# The Schlichting–Rayleigh limiting streaming velocity

## Statement

A liquid fills the half-space $y>0$ above a flat, rigid wall at rest. The coordinate $x$ runs along the wall, and $u$ and $v$ are the velocity components along $x$ and $y$. The liquid has mean density $\rho_0$, shear viscosity $\mu$ and kinematic viscosity $\nu=\mu/\rho_0$. It oscillates along the wall with velocity $U(x)\cos\omega t$ outside a viscous layer, the Stokes layer, of thickness

$$\delta=\sqrt{2\nu/\omega}.$$

At second order in the amplitude, the time-averaged tangential velocity at a fixed point tends for $y\gg\delta$ to the **limiting streaming velocity**

$$u_{\mathrm L}=-\frac{3}{4\omega}\,U\frac{dU}{dx}.\tag{1}$$

For a standing sound wave $U=U_0\cos kx$ with sound speed $c=\omega/k$, the product $U\,dU/dx$ equals $-\tfrac12kU_0^2\sin2kx$, so that

$$u_{\mathrm L}=\frac{3U_0^2}{8c}\sin2kx.\tag{2}$$

The steady flow outside the layer takes $u_{\mathrm L}$ as its tangential boundary value, and so appears to slip along the wall. The slip does not contain the viscosity. Since (1) equals $-(3/8\omega)\,d(U^2)/dx$, it points toward smaller amplitude, from the velocity antinodes to the velocity nodes.

### Notation and premises

The phase is $\tau=\omega t$, and $\langle\cdot\rangle$ is the average over one period. A prime is the derivative of a function of one variable. The subscripts $x,y,t,a,b$ denote partial derivatives. $U_0$ is the scale of $U$, and $\ell$ is the length over which $U$ varies, with $\ell=1/k$ for the sound wave.

1. **Liquid and wall.** The flow is laminar and two-dimensional, with $u=v=0$ at the wall. The liquid is Newtonian with constant $\mu$ and a bulk viscosity at most of the order of $\mu$. Its density is fixed by its pressure.
2. **Thin layer.** $\delta\ll\ell$, and the leading order in $\delta/\ell$ is kept.
3. **Small amplitude.** $\varepsilon=U_0/(\omega\ell)\ll1$, and terms through second order in $\varepsilon$ are kept.
4. **Standing oscillation.** $U$ is real, and the first-order divergence of the velocity is $\chi U'\cos\tau$ with a constant $\chi$. Incompressible flow has $\chi=0$. A plane sound wave directed along the wall has $\chi=1$.
5. **Periodic state.** The velocity is periodic in time. The mean flow outside the layer varies over distances much larger than $\delta$, so the mean velocity within the layer stays bounded as $y/\delta\to\infty$.

### Profiles within the layer

Put $\eta=y/\delta$, $C=e^{-\eta}\cos\eta$ and $S=e^{-\eta}\sin\eta$. The mean velocity at a fixed point is $\bar u=(UU'/\omega)\,h(\eta)$, with

$$h=-\tfrac34+\tfrac14e^{-2\eta}+\tfrac12C+\left(2-\tfrac12\chi\right)S-\tfrac12(1-\chi)\,\eta\,(C-S).\tag{3}$$

The mean tangential velocity of a liquid particle is $W=(UU'/\omega)\,H(\eta)$, with

$$H=-\tfrac34+\tfrac34e^{-2\eta}+\left(2-\tfrac12\chi\right)S.\tag{4}$$

Both functions vanish at the wall and tend to $-\tfrac34$ for every $\chi$. The first derivation below works at fixed points and yields (3). The second follows particles and yields (4). Both use the relations

$$C'=-C-S,\qquad S'=C-S,\qquad C''=2S,\qquad S''=-2C.$$

## The boundary-layer equations

Mass conservation makes $v$ of order $U_0\delta/\ell$ in the layer. The remaining viscous terms of the tangential momentum balance are then smaller than $\mu u_{yy}$ by a factor of order $(\delta/\ell)^2$. The normal momentum balance gives a pressure change across the layer of order $\rho_0\omega U_0\delta^2/\ell$. This is smaller by the same factor than the change $\rho_0\omega U_0\ell$ along the layer. By premise 2, therefore, the pressure $p$ and with it the density $\rho$ are independent of $y$.

Define the volume ratio $J(x,t)=\rho_0/\rho$ and the pressure force per unit mass $F(x,t)=-p_x/\rho$. The momentum and mass balances become

$$u_t+uu_x+vu_y=F+\nu J\,u_{yy},\tag{5}$$

$$u_x+v_y=\frac{J_t+uJ_x}{J}.\tag{6}$$

At first order, (6) and premise 4 give

$$J=1+\frac{\chi U'}{\omega}\sin\tau.\tag{7}$$

The sound wave $U=U_0\cos kx$ has the pressure oscillation $\rho_0cU_0\sin kx\,\sin\tau$, as follows from $\rho_0u_t=-p_x$. Dividing by $c^2$ gives its density oscillation, so $J=1-(U_0/c)\sin kx\,\sin\tau$. This is (7) with $\chi=1$.

Outside the layer the terms of (5) with $y$-derivatives drop out. Write the velocity there as $U\cos\tau+q(x,t)$, where $q$ is of second order. Then, through second order,

$$F=-\omega U\sin\tau+UU'\cos^2\tau+q_t.\tag{8}$$

By premise 5, $\langle q_t\rangle=0$. Because $F$ does not depend on $y$, equation (8) holds throughout the layer.

## First derivation: mean momentum balance at a fixed point

Expand $u=u_1+u_2+\dots$ and $v=v_1+\dots$ in powers of $\varepsilon$. Products of first-order oscillations have a nonzero mean, which acts as a steady force on $\bar u=\langle u_2\rangle$.

### The oscillating flow

The first-order part of (5) is

$$u_{1t}=-\omega U\sin\tau+\nu u_{1yy}.$$

Put $u_1=\mathrm{Re}\,[Uf(\eta)e^{i\tau}]$. Since $\nu/\delta^2=\omega/2$, the equation becomes $f''=2i(f-1)$. Its bounded solution with $f(0)=0$ is

$$f=1-e^{-(1+i)\eta}=1-C+iS.\tag{9}$$

The normal velocity follows from $u_{1x}+v_{1y}=\chi U'\cos\tau$. With $v_1=-U'\delta\,\mathrm{Re}\,[g(\eta)e^{i\tau}]$ this reads $g'=f-\chi$, and $g(0)=0$ gives

$$g=(1-\chi)\,\eta-\frac{f}{1+i}.\tag{10}$$

### The steady force

Average the second-order part of (5), using (7) and (8). The terms $u_{2t}$ and $q_t$ have zero mean, which leaves

$$\nu\bar u_{yy}=\Big[\langle u_1u_{1x}\rangle-\tfrac12UU'\Big]+\langle v_1u_{1y}\rangle-\frac{\nu\chi U'}{\omega}\langle u_{1yy}\sin\tau\rangle.\tag{11}$$

Two oscillations with complex amplitudes $A$ and $B$ have the mean product $\tfrac12\mathrm{Re}(AB^*)$, where the star denotes the complex conjugate. The bracket in (11) is therefore

$$\tfrac12UU'\left(|f|^2-1\right)=\tfrac12UU'\left(e^{-2\eta}-2C\right).$$

The second term needs the product of $g$ with $f'^*=(1-i)(C+iS)$, which is

$$gf'^*=(1-\chi)\eta(C+S)-S+i\left[C-e^{-2\eta}-(1-\chi)\eta(C-S)\right].\tag{12}$$

Its real part gives

$$\langle v_1u_{1y}\rangle=\tfrac12UU'\left[S-(1-\chi)\,\eta\,(C+S)\right].$$

For the third term, (9) gives $u_{1yy}=(2U/\delta^2)\,e^{-\eta}\sin(\tau-\eta)$. Hence $\langle u_{1yy}\sin\tau\rangle=UC/\delta^2$, and the term, with its sign, equals $-\tfrac12UU'\chi C$.

Substituting $\bar u=(UU'/\omega)h$ turns the left side of (11) into $\tfrac12UU'h''$. Thus

$$h''=s(\eta),\qquad s=e^{-2\eta}-(2+\chi)C+S-(1-\chi)\,\eta\,(C+S).\tag{13}$$

### Integration across the layer

The source $s$ decays exponentially, so $h'$ tends to a constant. That constant is zero because $h$ is bounded, and $h'(\eta)=-\int_\eta^\infty s(\sigma)\,d\sigma$. Integrate once more from the wall, where $h=0$, and exchange the order of integration:

$$h(\infty)=-\int_0^\infty\eta\,s(\eta)\,d\eta.\tag{14}$$

The slip is thus set by the first moment of the steady force about the wall. The moments follow from

$$\int_0^\infty\eta^n\,(C+iS)\,d\eta=\frac{n!}{(1-i)^{n+1}},$$

which is $i/2$ for $n=1$ and $(-1+i)/2$ for $n=2$. Taking real and imaginary parts,

$$\int_0^\infty\eta\,C\,d\eta=0,\qquad\int_0^\infty\eta\,S\,d\eta=\tfrac12,\qquad\int_0^\infty\eta^2(C+S)\,d\eta=0.$$

In addition $\int_0^\infty\eta\,e^{-2\eta}\,d\eta=\tfrac14$. The two terms of $s$ that contain $\chi$ have zero first moment, and

$$h(\infty)=-\left(\tfrac14+\tfrac12\right)=-\tfrac34.$$

This proves (1). One third of the slip comes from tangential advection together with the mean pressure force. Two thirds come from the transport of tangential momentum by the normal velocity.

To obtain the profile, differentiate (3) twice, using $[\eta(C-S)]''=-4C+2\eta(C+S)$. The result is $s$. The function (3) is bounded and vanishes at the wall, and these two conditions fix both constants of integration in (13). This proves (3).

## Second derivation: the motion of labelled particles

In particle coordinates the acceleration is linear. The nonlinearity appears in the displaced position at which the pressure force acts and in the deformation of the viscous term. No result of the first derivation is used.

### The equation of motion

Give each particle the labels $(a,b)$, and let its position be $x=X(a,b,t)$, $y=Y(a,b,t)$. Choose the labels so that the wall is $b=0$, the mass element per unit width is $\rho_0\,da\,db$, and the first-order oscillation is centred on $(a,b)$. Mass conservation is then

$$X_aY_b-X_bY_a=J.$$

Inverting the Jacobian matrix expresses the $y$-derivative at fixed $x$ as

$$\frac{\partial}{\partial y}=\frac1J\,\mathcal D,\qquad\mathcal D=X_a\,\partial_b-X_b\,\partial_a.$$

Since $J$ is independent of $y$, it commutes with this derivative, and $\partial_y^2=J^{-2}\mathcal D^2$. The left side of (5) is the particle acceleration $X_{tt}$. Equation (5) therefore becomes

$$X_{tt}=F(X,t)+\frac{\nu}{J}\,\mathcal D^2X_t.\tag{15}$$

This equation does not contain $Y$, so it can be solved without finding the normal motion.

### The oscillating displacement

Write $X=a+\xi+\xi_2+\dots$, with $\xi$ of first and $\xi_2$ of second order. Let $w=\xi_t$ and $w_2=\xi_{2t}$. In this derivation $U$ is evaluated at $a$, and $\eta=b/\delta$. At first order (15) reads

$$\xi_{tt}=-\omega U\sin\tau+\nu w_{bb}.$$

Its periodic solution has the form

$$\xi=\frac{U}{\omega}\left(P\sin\tau+Q\cos\tau\right),\qquad w=U\left(P\cos\tau-Q\sin\tau\right),\tag{16}$$

with real functions $P(\eta)$ and $Q(\eta)$. Comparing the coefficients of $\cos\tau$ and $\sin\tau$ gives

$$P''=-2Q,\qquad Q''=2(P-1).\tag{17}$$

The bounded solution that vanishes at the wall is $P=1-C$, $Q=S$. It has $P'=C+S$, so $P'(0)=1$.

### The mean force on a particle

Through second order,

$$\mathcal D^2X_t=w_{bb}+w_{2bb}+\partial_b(\xi_aw_b-\xi_bw_a)+\xi_aw_{bb}-\xi_bw_{ab}.$$

By (7), $1/J=1-(\chi U'/\omega)\sin\tau$ to first order. Evaluating (8) at $X=a+\xi$ adds the second-order term $-\omega U'\xi\sin\tau$ to $F$.

The velocity $w_2$ is periodic, so the mean acceleration of a particle vanishes at this order. With the drift velocity $W=\langle w_2\rangle$, the average of (15) is

$$0=\tfrac12UU'-\omega U'\langle\xi\sin\tau\rangle+\nu\Big[W_{bb}+\partial_b\langle\xi_aw_b-\xi_bw_a\rangle+\langle\xi_aw_{bb}\rangle-\langle\xi_bw_{ab}\rangle-\frac{\chi U'}{\omega}\langle w_{bb}\sin\tau\rangle\Big].\tag{18}$$

Define $G=UU'/\omega$ and $K=QP'-PQ'$, so that $K'=QP''-PQ''$. Insert (16) and use $\langle\sin^2\tau\rangle=\langle\cos^2\tau\rangle=\tfrac12$ and $\langle\sin\tau\cos\tau\rangle=0$. The averages are

$$\tfrac12UU'-\omega U'\langle\xi\sin\tau\rangle=\tfrac12\omega G\,(1-P),$$

$$\langle\xi_aw_b-\xi_bw_a\rangle=\frac{GK}{\delta},\qquad\langle\xi_aw_{bb}\rangle=\frac{GK'}{2\delta^2},\qquad\langle\xi_bw_{ab}\rangle=0,$$

$$\frac{U'}{\omega}\langle w_{bb}\sin\tau\rangle=-\frac{GQ''}{2\delta^2}.$$

Put $W=GH(\eta)$ and $\nu/\delta^2=\omega/2$. Equation (18) reduces to

$$0=(1-P)+H''+\tfrac32K'+\tfrac12\chi Q''.$$

By (17), $1-P=-\tfrac12Q''$. Every term is then a derivative:

$$H''=\tfrac12(1-\chi)\,Q''-\tfrac32K'.\tag{19}$$

### Integration across the layer

Both $Q'$ and $K$ vanish as $\eta\to\infty$, and $H$ is bounded. The first integration of (19) therefore leaves no constant:

$$H'=\tfrac12(1-\chi)\,Q'-\tfrac32K.$$

The function $K$ is itself a derivative. With $Q=-\tfrac12P''$,

$$K=2QP'-(PQ)'=-\left(\tfrac12P'^2+PQ\right)'.$$

Integrating from the wall, where $H=P=Q=0$ and $P'=1$, gives

$$H=\tfrac12(1-\chi)\,Q+\tfrac32PQ-\tfrac34\left(1-P'^2\right).\tag{20}$$

Inserting $P=1-C$, $Q=S$ and $P'^2=e^{-2\eta}+2CS$ turns (20) into (4). Far from the wall $Q$ and $P'$ vanish, so $H(\infty)=-\tfrac34$. The parameter $\chi$ drops out of this limit because it multiplies $Q$, which is zero at both ends of the layer.

### From particle drift to the mean at a fixed point

Let $\zeta$ be the first-order normal displacement. A particle samples the velocity field at $(a+\xi,\,b+\zeta)$, and a Taylor expansion about $(a,b)$ gives

$$W=\bar u+\langle\xi w_a\rangle+\langle\zeta w_b\rangle.\tag{21}$$

The last two terms form the Stokes drift. By (16), $\langle\xi w_a\rangle=\tfrac12G\,(QP-PQ)=0$. The first-order mass balance $\xi_a+\zeta_b=J-1$ shows that $\zeta_b$ is bounded, so $\zeta$ grows at most linearly with $b$, while $w_b$ decays exponentially. The Stokes drift thus vanishes at the edge of the layer. There $\bar u=W=-\tfrac34UU'/\omega$, which proves (1) a second time.

## Agreement of the two profiles

Equation (21) also connects the two results inside the layer. Integrating $v_1$ over time gives $\zeta=-(U'\delta/\omega)\,\mathrm{Im}\,[g\,e^{i\tau}]$. Hence $\langle\zeta w_b\rangle=-\tfrac12G\,\mathrm{Im}(gf'^*)$, and (12) and (21) require

$$H-h=\tfrac12\left[e^{-2\eta}-C+(1-\chi)\,\eta\,(C-S)\right].$$

Subtracting (3) from (4) gives this same expression. The two derivations agree at every height and for every $\chi$.

## What each route assumes

**Both routes** rest on premises 1 to 5 through equations (5) to (8). Constant $\mu$ gives the viscous term its form. The thin layer makes $F$ and $J$ independent of height. Boundedness removes a term linear in $\eta$, the homogeneous solution that the wall condition leaves free in (13) and in (19). Neither route requires the displacement amplitude $U_0/\omega$ to be smaller than $\delta$: the nonlinear terms of (5) and (15) have relative order $\varepsilon$ whatever the ratio of these two lengths.

**The fixed-point route** assumes the following.

- The velocity field can be expanded in $\varepsilon$ at fixed $x$ and $\eta$. Advection of the mean flow by itself, of order $(\varepsilon U_0)^2/\ell$, is then smaller by $\varepsilon^2$ than the viscous term $\nu\bar u_{yy}$, of order $\omega\varepsilon U_0$, and is absent from (11).
- The velocity at a fixed point is periodic, which removes $\langle u_{2t}\rangle$.
- The normal velocity vanishes at the wall. This fixes $g$, which enters the steady force explicitly.
- $U$ is real, so that the one factor $UU'$ can be taken out of all the averages in (11).

This route yields $\bar u$, the quantity that (1) refers to, with no further step.

**The particle route** assumes the following.

- The map from labels to positions is smooth and invertible, and particles on the wall stay in place.
- The displacement can be expanded in $\varepsilon$ at fixed labels. Since $\xi_2$ contains the growing part $Wt$, the expansion is taken over a fixed number of periods as $\varepsilon\to0$.
- The second-order velocity of a particle is periodic, which removes its mean acceleration.
- The Stokes drift vanishes at the edge of the layer. This step uses the standing oscillation: for a travelling outer wave $U_0\cos(\tau-kx)$, the term $\langle\xi w_a\rangle$ in (21) equals $U_0^2/(2c)$ there, and the two mean velocities differ.

This route yields $W$, the mean velocity at which the liquid itself is carried along the wall, without the normal velocity.

## Example: a dilute hydrofluoric acid bath at 2 MHz

A wafer face in the bath is modelled as the rigid wall, with a plane standing wave along it ($\chi=1$). The frequency is 2 MHz and the pressure amplitude $\hat p$ is 200 kPa. The liquid is a model with an assumed density of 1000 kg/m³, an assumed kinematic viscosity of 1 mm²/s and an assumed sound speed of 1500 m/s. The numbers below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Wavelength | $\lambda=2\pi c/\omega$ | 750 µm |
| Layer thickness | $\delta=\sqrt{2\nu/\omega}$ | 399 nm |
| Velocity amplitude | $U_0=\hat p/(\rho_0c)$ | 0.133 m/s |
| Parameter of premise 2 | $k\delta$ | 0.00334 |
| Parameter of premise 3 | $\varepsilon=U_0/c$ | 8.89 × 10⁻⁵ |
| Peak slip | $3U_0^2/(8c)$ | 4.44 µm/s |

Both parameters are below one hundredth. By (2), the slip repeats along the wafer every half wavelength, 375 µm, and converges on the velocity nodes, which are the pressure antinodes. Its peak value $3\hat p^2/(8\rho_0^2c^3)$ is quadratic in the pressure amplitude and, at fixed $\hat p$, independent of frequency.

The ratios $\bar u/u_{\mathrm L}=-\tfrac43h$ and $W/u_{\mathrm L}=-\tfrac43H$ show how the limit is approached.

| $\eta$ | Height (nm) | $\bar u/u_{\mathrm L}$ | $W/u_{\mathrm L}$ |
|---|---|---|---|
| 1/4 | 99.7 | -0.091 | 0.008 |
| 1/2 | 199 | -0.059 | 0.051 |
| 1 | 399 | 0.203 | 0.246 |
| 2 | 798 | 0.785 | 0.736 |
| 4 | 1600 | 1.036 | 1.027 |

From (3), $h'(0)=\tfrac12$, opposite in sign to $h(\infty)$. The fixed-point mean next to the wafer therefore runs against the slip. It passes through zero at $\eta$ = 0.650, a height of 259 nm. The particle drift has no such reversal. For $\chi=1$, equation (4) becomes

$$H=-\tfrac32\,e^{-\eta}\left(\sinh\eta-\sin\eta\right),$$

which is negative for all $\eta>0$ because $\sin\eta<\eta<\sinh\eta$. In the sound wave the liquid drifts in the direction of the slip at every height in the layer.

The mean velocity in units of the slip, $\bar u/u_{\mathrm L}$ at a fixed point and $W/u_{\mathrm L}$ for a particle, is plotted against the height $\eta$ for $\chi=1$. The fixed-point mean is negative below $\eta$ = 0.650, while the particle drift leaves the wall with zero slope and stays positive. The gap between the curves is the Stokes drift, which dies out within a few $\delta$, and both curves overshoot slightly before they settle on the same limit $u_{\mathrm L}$.

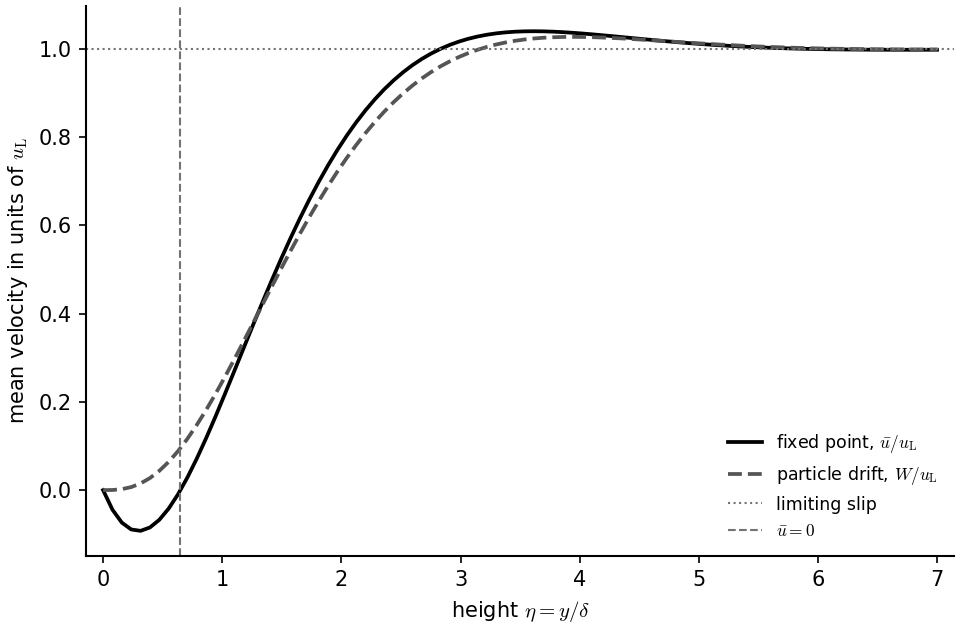

The slope $h'(0)$ also gives the mean shear stress on the wafer,

$$\mu\,\bar u_y\big|_{y=0}=\tfrac14\rho_0\delta\,UU'=-\tfrac18\rho_0\delta kU_0^2\sin2kx,$$

with a peak magnitude of 7.43 mPa. By (9), $|f'(0)|=\sqrt2$, so the oscillating wall stress has the peak amplitude $\sqrt2\,\mu U_0/\delta$, or 473 Pa. The ratio of the steady to the oscillating peak stress is $\sqrt2\,U_0/(8c)$, which is 1.57 × 10⁻⁵ in this model bath.